## First-order quantisation: limits and scaling

### The rule

An electron of charge $-e$ moves in a field $B\hat z$, with $B>0$ and $l^2=\hbar/eB$. Spin–orbit coupling is omitted and $g=2$. The zero-field band $\varepsilon(\mathbf k)$, with cell-periodic state $u$, is nondegenerate apart from spin on a simple closed orbit $\varepsilon=E$ at fixed $k_z$. The orbit area $A$ counts as positive for electrons and negative for holes, so $m_c=(\hbar^2/2\pi)\,dA/dE$ is positive. The period is $2\pi m_c/eB$.

Wave-packet theory supplies the Berry phase, taken along the motion, and the orbital moment:

$$\phi_B=\oint i\langle u|\nabla_k u\rangle\cdot d\mathbf k,\qquad m=\frac e\hbar\,\mathrm{Im}\langle\partial_{k_x}u|(\mathcal H-\varepsilon)|\partial_{k_y}u\rangle .$$

Its Bohr–Sommerfeld condition is $l^2\tilde A+\phi_B=2\pi(n+\tfrac12)$, with integer $n$, where $\tilde A$ belongs to the contour $\varepsilon-MB=E$ and $M=m\pm\mu_B$. This contour is displaced by $MB/\hbar v_k$, where $v_k$ is the group speed, and the Lorentz force gives $dt=l^2dk/v_k$. To first order in the displacement,

$$l^2A(E_n)+\lambda=2\pi\left(n+\tfrac12\right),\qquad \lambda=\phi_B+\frac1\hbar\oint MB\,dt=\phi_B+\oint\frac{M\,dk}{e\,v_k}.\tag{1}$$

The field cancels from $\lambda=\phi_B+\phi_R+\phi_Z$. Here $\phi_R$ comes from $m$, and spin gives $\phi_Z=\pm\pi m_c/m_e$. Since $l^2|A|=2\pi F/B$ with $F=\hbar|A|/2\pi e$, the rule keeps the first two orders of an expansion in $B/F$. Without spin it reads $l^2|A|=2\pi(j+\gamma)$, with integer $j$ and

$$\gamma=\tfrac12-\mathrm{sgn}(A)\,\frac{\phi_B+\phi_R}{2\pi}\pmod 1 .$$

### Model and dimensionless ratios

Model Bernal graphite, with $z$ along the $c$ axis, by an in-plane hopping $t_0$, an interlayer hopping $t_1$ and site energies $\pm\Delta$, with $\Delta>0$. For in-plane wave vectors $ka\ll1$ measured from the KH edge,

$$\mathcal H=\begin{pmatrix}-\Delta&p_-&0&0\\p_+&\Delta&t&0\\0&t&\Delta&p_-\\0&0&p_+&-\Delta\end{pmatrix},\qquad p_\pm=\hbar v(k_x\pm ik_y),$$

where $v=\sqrt3\,at_0/2\hbar$ and $t=2t_1\cos(k_zc/2)$. Thus $t=2t_1$ at K and $t=0$ at H. With $p=\hbar vk$, the outer of the two possible orbits has

$$p^2=E^2-\Delta^2+t|E+\Delta|,\qquad l^2|A|=2\pi p^2/E_B^2,\qquad E_B^2=2\hbar ev^2B .$$

The five energies $E$, $\Delta$, $t$, $m_ev^2$ and $E_B$ form four ratios. Being free of $B$, $\lambda$ depends on three: $\Delta/E$, $t/E$ and $E/m_ev^2$.

### H point: gap against energy

At $t=0$ the layers decouple, and (1) applies to each block separately. The lower block has $u\propto(E+\Delta,\,p_+)$, with weight $(1-\Delta/E)/2$ on the winding component. Also $m=-e\hbar v^2\Delta/2E^2$ and $m_c=|E|/v^2$. Electrons circulate anticlockwise and holes clockwise, so for both, modulo $2\pi$,

$$\phi_B=-\pi\left(1-\frac{\Delta}{|E|}\right),\qquad\phi_R=-\pi\frac{\Delta}{|E|}.$$

With $q=p/\Delta$ the limits are:

- for $q\ll1$, $\phi_B\simeq-\pi q^2/2$ and $\phi_R\simeq-\pi(1-q^2/2)$;
- for $q\gg1$, $\phi_B\simeq-\pi(1-1/q)$ and $\phi_R\simeq-\pi/q$.

The two phases cross at $|E|=2\Delta$, while their sum stays $-\pi$. The upper block follows from $\Delta\to-\Delta$ and has the same sum. Hence $\gamma=0$ for any gap, including gapless graphene, where the Berry phase supplies the whole sum.

### K point: coupling against energy

Put $\xi=E+\Delta$ and $t'=t-2\Delta>0$. The electron band obeys $p^2=\xi(\xi+t')$, so

$$\xi\simeq\frac{p^2}{t'}-\frac{p^4}{t'^3}\quad(p\ll t'),\qquad \xi\simeq p-\frac{t'}2+\frac{t'^2}{8p}\quad(p\gg t').$$

The crossover lies at $\xi\sim t'$, and $m_c=(E+t/2)/v^2$ throughout. In the state $u\propto(p_-,\xi,-\xi,-p_+)$ opposite windings carry equal weight, so $\phi_B=0$. Reversing the site order and conjugating leaves $\mathcal H$ unchanged and $u$ unchanged up to sign. The matrix element in $m$ is therefore real, and $m=0$. Thus $\gamma=\tfrac12$ in both the parabolic and the linear regime.

### Coupling against field

To connect $\gamma=\tfrac12$ with $\gamma=0$, substitute $p_-\to E_Bb$ and $p_+\to E_Bb^\dagger$, with $[b,b^\dagger]=1$. For $N\ge2$ the oscillator states $(N-2,N-1,N-1,N)$ on the four sites form a closed block, whose secular equation is

$$\left[E^2-\Delta^2-NE_B^2\right]\left[E^2-\Delta^2-(N-1)E_B^2\right]=t^2(E+\Delta)^2 .$$

Solving for $N$ on the outer orbit and setting $j=N-1$ gives

$$\gamma=\frac{1+\eta-\sqrt{1+\eta^2}}2,\qquad\eta=\frac{2t|E+\Delta|}{E_B^2}.\tag{2}$$

For $\eta\gg1$, $\gamma\simeq\tfrac12-1/4\eta$, which is the first-order rule with a correction linear in $B$. For $\eta\ll1$, $\gamma\simeq\eta/2-\eta^2/4$, which approaches the decoupled layers. The limits $B\to0$ and $t\to0$ do not commute, and for coupled layers (1) requires $\eta\gg1$.

The midpoint $\gamma=\tfrac14$ lies at $\eta=\tfrac34$. At a distance $\delta k_z$ from H, $t\simeq t_1c\,\delta k_z$, so at fixed $E$ the crossover occurs at

$$\delta k_z\simeq\frac{3E_B^2}{8t_1c\,|E+\Delta|}\propto B .$$

Spin shifts each level rigidly by $\mp\mu_BB$. Because $p^2$ is quadratic in $E$, the term of second order in $\mu_BB$ in $l^2|A(E\pm\mu_BB)|$ has magnitude $2\pi(\mu_BB/E_B)^2$, a fraction $\mu_BB/2m_cv^2$ of $|\phi_Z|$. The spin splitting reaches the orbital level spacing at $m_c=m_e$.

### Numbers

Take the compiled values $a=2.461$ Å (Wikipedia) and $c=6.7076$ Å (Lebedeva 2016). Assume $t_0=3$ eV, $t_1=0.4$ eV and $\Delta=4$ meV. Assume also that a $k_z$-dependent energy offset places the Fermi level at $E=10$ meV at K and $E=-20$ meV at H. The results belong to this model.

Then $v=$ 9.71 × 10⁵ m/s, and the K orbit has $ka=0.041$. At $B=0.05$ T, $E_B=7.88$ meV.

| Quantity | K electrons | H holes (lower block) |
|---|---|---|
| $F$ (T) | 9.08 | 0.309 |
| $m_c/m_e$ | 0.0764 | 0.00373 |
| $\phi_B/\pi$ | 0 | −0.80 |
| $\phi_R/\pi$ | 0 | −0.20 |
| $\phi_Z/\pi$ | ±0.0764 | ±0.00373 |
| $\eta$ | 361 | 0 |
| $\gamma$ from (2) | 0.4993 | 0 |

The K electrons are in the parabolic regime, with $\xi/t'=0.018$. Their leading correction $1/4\eta$ stays below the spin shift $|\phi_Z|/2\pi$ up to $B=2.8$ T. For the H holes the Berry phase alone would give $\gamma=0.10$, which the orbital moment cancels. At $B=0.05$ T the offset of the outer hole orbit rises to $\tfrac14$ at $\delta k_z=$ 0.0054 nm$^{-1}$, a fraction 0.0012 of the distance from H to K.

Equation (2) connects $\gamma=0$ of the decoupled layers with $\gamma=\tfrac12$ of the first-order rule, as the plot shows for the outer hole orbit against $\delta k_z$, at fixed $E=-20$ meV and for $B=0.002$, 0.01 and 0.05 T. The midpoint $\gamma=\tfrac14$ lies at $\delta k_z\propto B$, so it moves towards H as $B$ is lowered. At any fixed $\delta k_z>0$ the offset therefore tends to $\tfrac12$ as $B\to0$, while at H itself it stays zero.

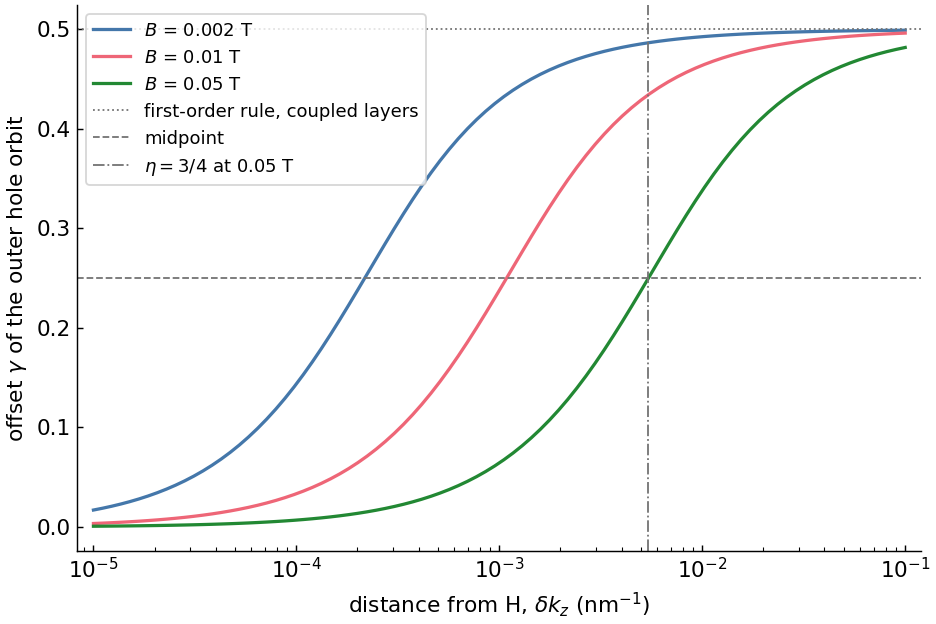

